# Centre potential of an omega-gate wire from the coverage angle

Dear colleague,

The potential on the axis of your split-gate wire is the average of the two gate potentials, each weighted by the fraction of the circle which its gate covers. If the back gate fills a full angle $g$, in radians, and the front gate fills the rest, then

$$
\phi(0)=\left(1-\frac{g}{2\pi}\right)V_G+\frac{g}{2\pi}\,V_B .
$$

Neither the permittivities nor the insulator thickness enter. Below I derive this from stated premises, show which quantities in the wire do depend on the insulator, and put in the angles of your device.

## Premises and conventions

I use polar coordinates $(r,\theta)$ centred on the wire axis, with $\theta=0$ pointing at the middle of the back gate. The premises are these.

1. The wire is a circular cylinder of radius $a$ and permittivity $\varepsilon_s$. A concentric insulator of permittivity $\varepsilon_i$ fills $a<r<b$, so its thickness is $b-a$. Both permittivities are positive, isotropic and independent of the field.
2. Nothing varies along the wire, so the problem is two-dimensional.
3. There is no net charge in the wire, in the insulator or at their interface.
4. The outer surface $r=b$, which I call the rim, has the potential $V_B$ for $|\theta|<g/2$ and $V_G$ at all other angles, with $0<g<2\pi$. The gates meet at $\theta=\pm g/2$ without a spacer.
5. The potential $\phi$ is bounded and continuous inside the rim. It approaches the prescribed rim value at every angle except the two edges $\theta=\pm g/2$, where that value jumps.

The symbols $V_G$ and $V_B$ are electrostatic potentials at the rim, measured from the same zero as $\phi$. An applied gate voltage $U_G$ differs from $V_G$ by a constant $\delta_G$, set by the gate work function and the choice of zero: $V_G=U_G-\delta_G$. Likewise $V_B=U_B-\delta_B$. With fixed $\delta_G$ and $\delta_B$, a change of applied voltage is therefore an equal change of rim potential.

## Step 1: an equation for the angular average

Gauss's law without charge reads $\nabla\cdot(\varepsilon\nabla\phi)=0$. In each of the two materials, polar coordinates give

$$
\frac1r\frac{\partial}{\partial r}\left(r\varepsilon\frac{\partial\phi}{\partial r}\right)+\frac{\varepsilon}{r^2}\frac{\partial^2\phi}{\partial\theta^2}=0 .
$$

Define the average of the potential over a circle of radius $r$:

$$
M(r)=\frac1{2\pi}\int_{-\pi}^{\pi}\phi(r,\theta)\,d\theta .
$$

Now average the field equation over $\theta$. Since $\varepsilon$ does not depend on $\theta$, the second term becomes

$$
\frac{\varepsilon}{2\pi r^2}\left[\frac{\partial\phi}{\partial\theta}\right]_{-\pi}^{\pi}=0,
$$

because $\theta=-\pi$ and $\theta=\pi$ are the same direction. What remains is

$$
\frac{d}{dr}\left(r\varepsilon\frac{dM}{dr}\right)=0,
\qquad\text{so}\qquad
r\varepsilon\frac{dM}{dr}=C
$$

with a constant $C$ in each material.

The two constants are equal. With no charge at the interface, the normal displacement is continuous there, so $\varepsilon\,\partial\phi/\partial r$ has the same value on both sides of $r=a$ at each angle. Its angular average then has the same value on both sides too, and one constant $C$ serves for $0<r<b$.

## Step 2: the constant is zero

Inside the wire, integration of $dM/dr=C/(\varepsilon_s r)$ gives

$$
M(r)=\frac{C}{\varepsilon_s}\ln\frac{r}{a}+M(a).
$$

If $C$ were not zero, $M$ would diverge as $r\to0$. The potential is bounded, and so is its average; hence $C=0$. In terms of charge, a nonzero $C$ would require a line charge on the axis, which premise 3 excludes.

It follows that $dM/dr=0$ in the wire and in the insulator. Since $\phi$ is continuous at $r=a$, so is $M$, and $M$ has one value all the way from the axis to the rim.

This is where the permittivities drop out. They multiply a radial derivative that is zero. The same argument covers an insulator made of several concentric, charge-free layers: $r\varepsilon\,dM/dr$ is continuous across each boundary, so its value remains zero.

## Step 3: the two ends of the interval

At small $r$, continuity of $\phi$ on the axis gives $M(r)\to\phi(0)$.

At the other end, $\phi(r,\theta)$ approaches its prescribed value for every angle except two, and it stays bounded. The bounded convergence theorem then allows the limit $r\to b$ to be taken inside the integral, since two angles contribute nothing to it. Thus

$$
\phi(0)=\frac1{2\pi}\int_{-\pi}^{\pi}V(\theta)\,d\theta,
$$

where $V(\theta)$ is the rim potential. The back gate contributes $V_B$ over an angle $g$, and the front gate contributes $V_G$ over an angle $2\pi-g$:

$$
\phi(0)=\frac{gV_B+(2\pi-g)V_G}{2\pi}
=\left(1-\frac{g}{2\pi}\right)V_G+\frac{g}{2\pi}V_B .
$$

This is the stated result. The angle $g$ belongs to the rim: if you measure the arc length $s$ of the back gate along the outer insulator surface, then $g=s/b$.

Since $M(r)=\phi(0)$ on every circle, the average over the wire's cross-section has the same value:

$$
\frac1{\pi a^2}\int_0^a 2\pi r\,M(r)\,dr=\phi(0).
$$

## Step 4: what the insulator does change

To find the potential away from the axis, expand it in angular harmonics. For $n\ge1$ let

$$
\phi_n(r)=\frac1\pi\int_{-\pi}^{\pi}\phi(r,\theta)\cos n\theta\,d\theta .
$$

Multiply the field equation by $\cos n\theta$ and integrate by parts twice in $\theta$. The boundary terms cancel by periodicity, leaving

$$
\frac1r\frac{d}{dr}\left(r\frac{d\phi_n}{dr}\right)-\frac{n^2}{r^2}\phi_n=0 .
$$

Its solutions are $r^n$ and $r^{-n}$. Boundedness on the axis removes $r^{-n}$ from the wire, so

$$
\phi_n=A_nr^n\quad(r<a),\qquad
\phi_n=B_nr^n+C_nr^{-n}\quad(a<r<b).
$$

Write $\kappa=\varepsilon_s/\varepsilon_i$. Continuity of the potential and of the normal displacement at $r=a$ require

$$
A_n=B_n+C_na^{-2n},\qquad
\kappa A_n=B_n-C_na^{-2n}.
$$

Half the sum and half the difference of these equations give

$$
B_n=\frac{1+\kappa}{2}A_n,\qquad
C_n=\frac{1-\kappa}{2}a^{2n}A_n .
$$

At the rim, $\phi_n$ must approach the harmonic $v_n$ of the prescribed potential. A constant $V_G$ has no harmonic with $n\ge1$, so the difference $V_B-V_G$ over the back gate supplies all of it:

$$
v_n=\frac{V_B-V_G}{\pi}\int_{-g/2}^{g/2}\cos n\theta\,d\theta
=\frac{2(V_B-V_G)}{\pi n}\sin\frac{ng}{2}.
$$

Insert $B_n$ and $C_n$ into $B_nb^n+C_nb^{-n}=v_n$, with $q=a/b$:

$$
A_n=\frac{2v_n}{b^nD_n},\qquad
D_n=1+q^{2n}+\kappa\left(1-q^{2n}\right).
$$

Because $0<q<1$ and $\kappa>0$, $D_n$ is larger than 1. The sine harmonics obey the same equations with zero rim value, so they vanish. The potential in the wire is

$$
\phi(r,\theta)=\phi(0)+\sum_{n=1}^{\infty}A_nr^n\cos n\theta .
$$

Every term that contains $\kappa$ or $b$ carries a factor $r^n$ with $n\ge1$ and vanishes on the axis. The insulator thus shapes the variation across the wire and leaves the axis value alone.

The term $n=1$ gives the field on the axis. With $x=r\cos\theta$ pointing towards the back gate, $E_x(0)=-A_1$, or

$$
E_x(0)=\frac{4(V_G-V_B)\sin(g/2)}{\pi b\left[1+q^2+\kappa(1-q^2)\right]} .
$$

The denominator contains

$$
bD_1=b+\frac{a^2}{b}+\kappa\left(b-\frac{a^2}{b}\right),
$$

whose derivative with respect to $b$ at fixed $a$ is $1-q^2+\kappa(1+q^2)>0$. For unequal gate potentials, a thicker insulator therefore lowers the magnitude of the axis field. A larger $\varepsilon_i$ lowers $\kappa$ and raises that magnitude.

## Step 5: a symmetry check for your quarter gate

Your back gate covers a quarter of the rim, and for that case symmetry gives its weight without an integral. The argument needs uniqueness, which step 4 supplies. The difference of two solutions with the same rim potential has zero rim harmonics. Since $D_n>0$, all its coefficients $A_n$, $B_n$ and $C_n$ vanish, and by steps 1 to 3 its angular average vanishes as well. The difference is therefore zero.

Put the back gate at 1 V and the front gate at 0 V, and call the axis potential $w$ volts. Turn this solution about the axis by one, two and three quarter turns. The materials are concentric, so each turned copy again satisfies the field equation and the interface conditions, with the same value $w$ on the axis.

Add the four solutions. Their four quarter arcs cover the rim, so the sum has rim potential 1 V except at the edges. The constant 1 V satisfies the same conditions, and by uniqueness it is the sum. On the axis this means $4w=1$, so $w=1/4$, in agreement with $g/(2\pi)$ for $g=\pi/2$.

## Step 6: where the premises enter

**Charge.** Suppose the wire carries a uniform charge density $\rho$, with the other premises kept. Averaging Gauss's law and integrating from the axis now gives

$$
r\varepsilon\frac{dM}{dr}=-\int_0^r\rho(s)\,s\,ds .
$$

The right-hand side is $-\rho r^2/2$ in the wire and $-\rho a^2/2$ in the insulator. Divide by $r\varepsilon$ and integrate from the axis to the rim:

$$
\phi(0)=\left(1-\frac{g}{2\pi}\right)V_G+\frac{g}{2\pi}V_B
+\frac{\rho a^2}{4\varepsilon_s}+\frac{\rho a^2}{2\varepsilon_i}\ln\frac ba .
$$

Both permittivities and the thickness return through the charge. The two gate weights stay as they were, provided that $\rho$ is fixed and does not respond to the gates.

**A gap that is not held at one potential.** If the potential varies along the gap, step 3 still holds with the gap's own average:

$$
\phi(0)=\left(1-\frac{g}{2\pi}\right)V_G+\frac{g}{2\pi}\overline V_{\rm gap},
\qquad
\overline V_{\rm gap}=\frac1g\int_{-g/2}^{g/2}V(\theta)\,d\theta .
$$

The coverage angle and $V_G$ alone then do not fix the axis potential; the average $\overline V_{\rm gap}$ is needed as well.

## Step 7: trading one gate against the other

Suppose you change the back-gate potential and readjust the front gate so that the axis potential stays fixed. Setting the change of $\phi(0)$ to zero gives

$$
\left(1-\frac g{2\pi}\right)dV_G+\frac g{2\pi}dV_B=0,
\qquad
\frac{dV_G}{dV_B}=-\frac{g}{2\pi-g}.
$$

For a quarter gate the ratio is $-1/3$. A variation of the gate edges enters through

$$
\frac{\partial\phi(0)}{\partial g}=\frac{V_B-V_G}{2\pi},
$$

so an error in the coverage angle shifts the axis potential in proportion to the difference between the gate potentials.

## Your wire in numbers

Take a silicon wire of radius 5 nm at 300 K, with a front gate covering 270 degrees and a back gate covering 90 degrees. Let the rim potentials be $V_G=$ 0.3 V and $V_B=$ 0.1 V, and let the wire be charge-free as in premise 3. The weights are 3/4 and 1/4, and the axis potential is

$$
\phi(0)=\tfrac34V_G+\tfrac14V_B ,
$$

which comes to 0.250 V.

For the axis field I use the static relative permittivity of silicon, 11.7 (compiled value, Ioffe Institute), and three model insulators with assumed relative permittivities and chosen thicknesses:

| Insulator thickness (nm) | Assumed relative permittivity | Axis potential (V) | Axis field (mV/nm) |
|---|---|---|---|
| 2 | 4 | 0.250 | 8.74 |
| 4 | 4 | 0.250 | 6.01 |
| 2 | 20 | 0.250 | 14.3 |

The field points towards the back gate, the gate at the lower potential. It falls when the insulator is thickened and rises when the insulator permittivity is raised, while the axis potential stays put. Each further degree given to the back gate at the expense of the front gate changes the axis potential by −0.556 mV, for all three insulators alike.

The plot below shows the potential across the wire along the diameter through the middle of the back gate, for the three insulators of the table, with the wire radius of 5 nm, the coverage angles and the rim potentials $V_G=$ 0.3 V and $V_B=$ 0.1 V held fixed. The curves have different slopes and separate towards the wire surface, but they all cross on the axis at 0.250 V.

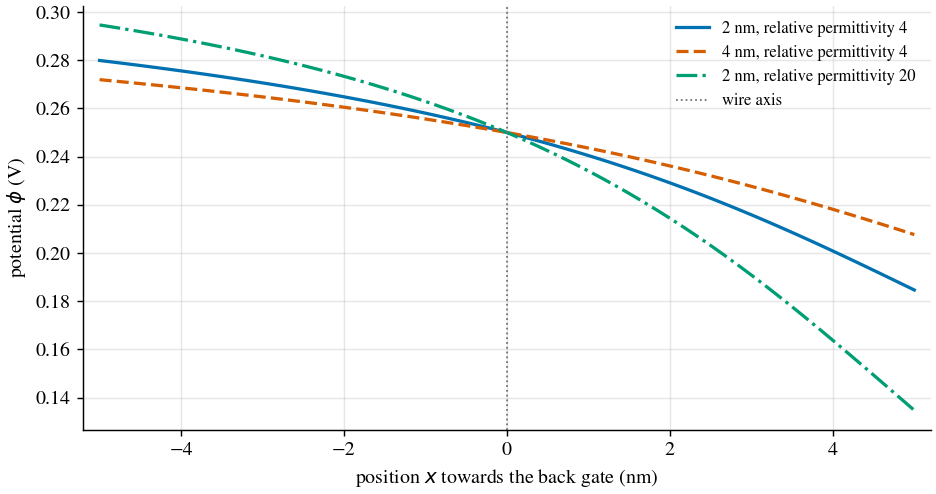

